\section*{Crossover thickness at which a more resistive compound wins}

\subsection*{Result and conventions}

Two films of equal thickness $d$ are compared. Film 1 is a metal with bulk resistivity $\rho_1$, and film 2 is a compound with bulk resistivity $\rho_2>\rho_1$. Their bulk mean free paths are $\lambda_1$ and $\lambda_2$. At both faces of film $i$ a fraction $p_i$ of the arriving electrons is reflected specularly, with $0\le p_i\le 1$, and the rest is scattered diffusely. To first order in $\lambda_i/d$ the film resistivity is
\begin{equation}
\rho_i(d)=\rho_i\left(1+\frac{a_i}{d}\right),\qquad a_i=\frac{3}{8}(1-p_i)\lambda_i .
\end{equation}
If $(1-p_1)\rho_1\lambda_1>(1-p_2)\rho_2\lambda_2$, the compound has the lower film resistivity for $d<d^*$, with
\begin{equation}
d^*=\frac{3}{8}\,\frac{(1-p_1)\rho_1\lambda_1-(1-p_2)\rho_2\lambda_2}{\rho_2-\rho_1}.
\end{equation}
The statement applies to thicknesses at which the first-order law holds for both films.

The film fills $0<z<d$. The electron charge is $-e$ with $e>0$, $E$ is the magnitude of the field, and the $x$ axis points along the force $eE$ on the electrons. Each material has one spherical parabolic band with mass $m$, electron density $n$, Fermi speed $v_F$ and relaxation time $\tau$, so that $\lambda=v_F\tau$ and $\rho=m/(ne^2\tau)$. The material index is dropped until the two films are compared.

\subsection*{Route 1: solve the Boltzmann equation across the film}

\textbf{Distribution.} Write the distribution as $f_0+g$, where $f_0(\varepsilon)$ is the equilibrium function and $g$ is linear in $E$. In the steady state
\begin{equation}
v_z\frac{\partial g}{\partial z}+\frac{g}{\tau}=-eE\,v_x\frac{\partial f_0}{\partial\varepsilon}.
\end{equation}
Without surfaces the solution is $g_b=-eE\tau v_x\,\partial f_0/\partial\varepsilon$. The derivative of $f_0$ confines $g$ to the Fermi surface, where $|v_z|\tau=\lambda\mu$ with $\mu=|\cos\theta|$ and $\theta$ measured from the $z$ axis. The solutions for electrons moving up and down, symmetric about the middle of the film, are
\begin{equation}
g_+=g_b\left[1-A\,e^{-z/(\lambda\mu)}\right],\qquad
g_-=g_b\left[1-A\,e^{-(d-z)/(\lambda\mu)}\right].
\end{equation}

\textbf{Surface condition.} Since $g$ is odd in $v_x$, it brings no net number of electrons to the wall. The diffusely scattered electrons therefore leave with the equilibrium distribution and add nothing to $g$. The specular part gives $g_+(0)=p\,g_-(0)$. With $q=e^{-d/(\lambda\mu)}$ this reads
\begin{equation}
1-A=p(1-Aq)\quad\Longrightarrow\quad A=\frac{1-p}{1-pq}.
\end{equation}

\textbf{Mean current.} The average of $e^{-z/(\lambda\mu)}$ over the film is $(\lambda\mu/d)(1-q)$. The current weights each direction with $v_x^2$. After the azimuthal average this weight is proportional to $1-\mu^2$, whose integral from 0 to 1 is $2/3$. The ratio of film to bulk conductivity is therefore
\begin{equation}
\frac{\rho}{\rho(d)}=\frac{3}{2}\int_0^1(1-\mu^2)\left[1-\frac{\lambda\mu}{d}\,\frac{(1-p)(1-q)}{1-pq}\right]d\mu .
\end{equation}

\textbf{Expansion.} Use the identity
\begin{equation}
\frac{1-q}{1-pq}=1-\frac{(1-p)q}{1-pq}
\end{equation}
together with $\int_0^1\mu(1-\mu^2)\,d\mu=1/4$. The result is
\begin{equation}
\frac{\rho}{\rho(d)}=1-\frac{a}{d}+R,\qquad 0\le R\le\frac{a}{d}\,e^{-d/\lambda},\qquad a=\frac{3}{8}(1-p)\lambda .
\end{equation}
The bound on $R$ follows from $(1-p)/(1-pq)\le 1$ and $q\le e^{-d/\lambda}$. Inverting to first order in $\lambda/d$ gives $\rho(d)=\rho(1+a/d)$.

\textbf{Comparison.} Subtract the laws of the two films:
\begin{equation}
\rho_1(d)-\rho_2(d)=\frac{\rho_1a_1-\rho_2a_2}{d}-(\rho_2-\rho_1)=(\rho_2-\rho_1)\left(\frac{d^*}{d}-1\right),
\end{equation}
where $d^*=(\rho_1a_1-\rho_2a_2)/(\rho_2-\rho_1)$. Inserting $a_1$ and $a_2$ gives the stated result. For $d^*>0$ the difference is positive below $d^*$, so the compound wins there. If $\rho_1a_1\le\rho_2a_2$, the difference is negative at every $d$ and the metal wins throughout the range of the law.

\subsection*{Route 2: balance the momentum of the electrons}

This route does not solve for the distribution across the film. It counts the momentum that the field supplies and that the bulk and the two walls remove.

\textbf{Drifting electrons.} Let the electrons have a mean drift speed $u\ll v_F$ along $x$. Describe them by a Fermi sphere shifted rigidly by $u$ in velocity. The part of the distribution linear in $u$ is $-m u v_x\,\partial f_0/\partial\varepsilon$, and it carries the momentum density $nmu$.

\textbf{Momentum reaching a wall.} Electrons with $v_z>0$ bring $x$ momentum to the wall at $z=d$. Per unit area and time they deliver
\begin{equation}
\Pi=nmu\,v_F\,
\frac{\displaystyle\int_{\cos\theta>0}\cos\theta\,\sin^2\theta\cos^2\phi\,d\Omega}
{\displaystyle\int\sin^2\theta\cos^2\phi\,d\Omega}
=nmu\,v_F\,\frac{\pi/4}{4\pi/3}=\frac{3}{16}\,nmu\,v_F .
\end{equation}
A specular reflection returns the $x$ momentum, and a diffuse one returns none on average. Each wall therefore takes $(1-p)\Pi$, and the two walls together take $2(1-p)\Pi$.

\textbf{Balance.} Per unit area of film, the force equals the rate of momentum loss:
\begin{equation}
neE\,d=\frac{nmu}{\tau}\,d+\frac{3}{8}(1-p)\,nmu\,v_F .
\end{equation}
The current density has magnitude $J=neu$. Divide the balance by $neJ$ and define $W(d)=Ed/J$, which is the film resistivity times the thickness:
\begin{equation}
W(d)=\rho\,d+s,\qquad s=\frac{3}{8}(1-p)\frac{mv_F}{ne^2}=\frac{3}{8}(1-p)\rho\lambda .
\end{equation}
The last step uses $\rho\lambda=mv_F/(ne^2)$, in which $\tau$ has cancelled.

\textbf{Comparison.} Each material is now a straight line in $d$. The slope is the bulk resistivity, and the intercept is the contribution of the walls. At a given $d$ the lower line belongs to the better conductor. The compound has the steeper line, so it can be the lower one at positive $d$ only if its intercept is smaller, $s_2<s_1$. The lines then meet where $\rho_1d^*+s_1=\rho_2d^*+s_2$:
\begin{equation}
d^*=\frac{s_1-s_2}{\rho_2-\rho_1}
=\frac{3}{8}\,\frac{(1-p_1)\rho_1\lambda_1-(1-p_2)\rho_2\lambda_2}{\rho_2-\rho_1}.
\end{equation}
To the left of the crossing the compound has the lower line.

\subsection*{What each route assumes}

\textbf{Both routes} assume linear response, a degenerate electron gas in one spherical parabolic band, a single relaxation time equal to the bulk value, and a specular fraction that is independent of angle and equal at the two faces. The whole thickness $d$ conducts.

\textbf{Route 1} assumes in addition that $\lambda/d$ is small. This premise enters twice: the remainder $R$ is dropped, and the reciprocal of $1-a/d$ is cut after its linear term.

\textbf{Route 2} assumes instead that the electrons arriving at a wall carry the mean drift of the film. It makes no expansion in $\lambda/d$, but this closure has a limited accuracy, which Route 1 supplies. There the arriving electrons have $g_+(d)=g_b(1-Aq)$, which differs from $g_b$ by a fraction of at most $e^{-d/\lambda}$. The mean drift is the bulk drift times $1-a/d+R$. The closure thus misjudges the wall term by a relative amount of order $\lambda/d$. Since the wall term is itself of first order, the error in $\rho(d)$ is of second order, and the two routes agree to the order claimed.

\subsection*{When the crossing lies within the range of the law}

At the crossing $\rho_1(1+a_1/d^*)=\rho_2(1+a_2/d^*)$. Because $a_2\ge0$,
\begin{equation}
\frac{a_1}{d^*}\ge\frac{\rho_2}{\rho_1}-1 .
\end{equation}
The surface correction of the metal must at least make up the difference in bulk resistivity. A small correction at $d^*$ therefore requires bulk resistivities that are close to each other.

The effect of the truncation can be found in closed form. Keep the conductivity as $1-a_i/d$ times its bulk value, drop the remainders $R_i$, and do not expand the reciprocal. Equal conductivities then occur at
\begin{equation}
d_\sigma=\frac{\rho_2a_1-\rho_1a_2}{\rho_2-\rho_1}=d^*+a_1+a_2 .
\end{equation}
The two first-order forms thus place the crossing at thicknesses that differ by $a_1+a_2$. The result for $d^*$ is sharp when $a_1+a_2\ll d^*$.

\subsection*{A model pair}

Take a model metal film and a model compound film with these assumed parameters:

\begin{center}
\begin{tabular}{lcc}
 & metal (1) & compound (2)\\
\hline
bulk resistivity ($\Omega\,$nm) & 20 & 21\\
mean free path (nm) & 40 & 20\\
specular fraction & 0.2 & 0.4
\end{tabular}
\end{center}

The lengths are $a_1=$ 12 nm and $a_2=$ 4.50 nm, and the crossing lies at $d^*=$ 145.5 nm. There the surface correction of the metal is $a_1/d^*=$ 0.0825. The first-order law gives the following film resistivities on the two sides of the crossing:

\begin{center}
\begin{tabular}{ccc}
$d$ (nm) & $\rho_1(d)$ ($\Omega\,$nm) & $\rho_2(d)$ ($\Omega\,$nm)\\
\hline
100 & 22.40 & 21.95\\
300 & 20.80 & 21.32
\end{tabular}
\end{center}

The compound wins in the thinner film and the metal in the thicker one. The conductivity form puts the crossing at $d_\sigma=$ 162.0 nm. The full integral of Route 1, with nothing truncated, puts it at 161.5 nm. For this pair the first-order result $d^*$ is therefore an underestimate.

The difference $\rho_1(d)-\rho_2(d)$ falls through zero at a larger thickness in the full integral than in the first-order law, and the compound wins wherever the difference is positive. Both curves are plotted against $d$ for the model pair, with bulk resistivities of 20 and 21 $\Omega\,$nm, mean free paths of 40 and 20 nm, and specular fractions of 0.2 and 0.4 for the metal and the compound, respectively.

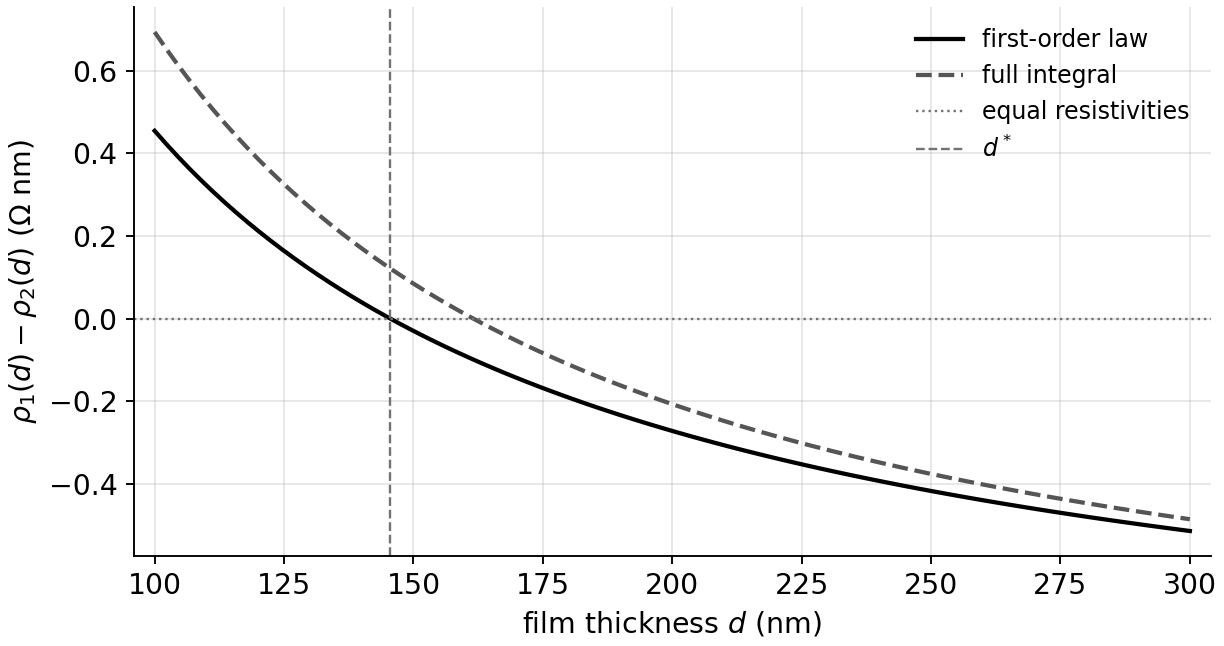

The band model also shows where the advantage of the compound comes from. With $mv_F=\hbar k_F$ and $n=k_F^3/(3\pi^2)$,
\begin{equation}
\rho\lambda=\frac{\hbar\,(3\pi^2)^{1/3}}{e^2\,n^{2/3}} .
\end{equation}
The assumed parameters correspond to electron densities of 63.3 nm$^{-3}$ in the metal and 166 nm$^{-3}$ in the compound. The higher density lowers $\rho_2\lambda_2$, and the larger specular fraction lowers the wall term of the compound further.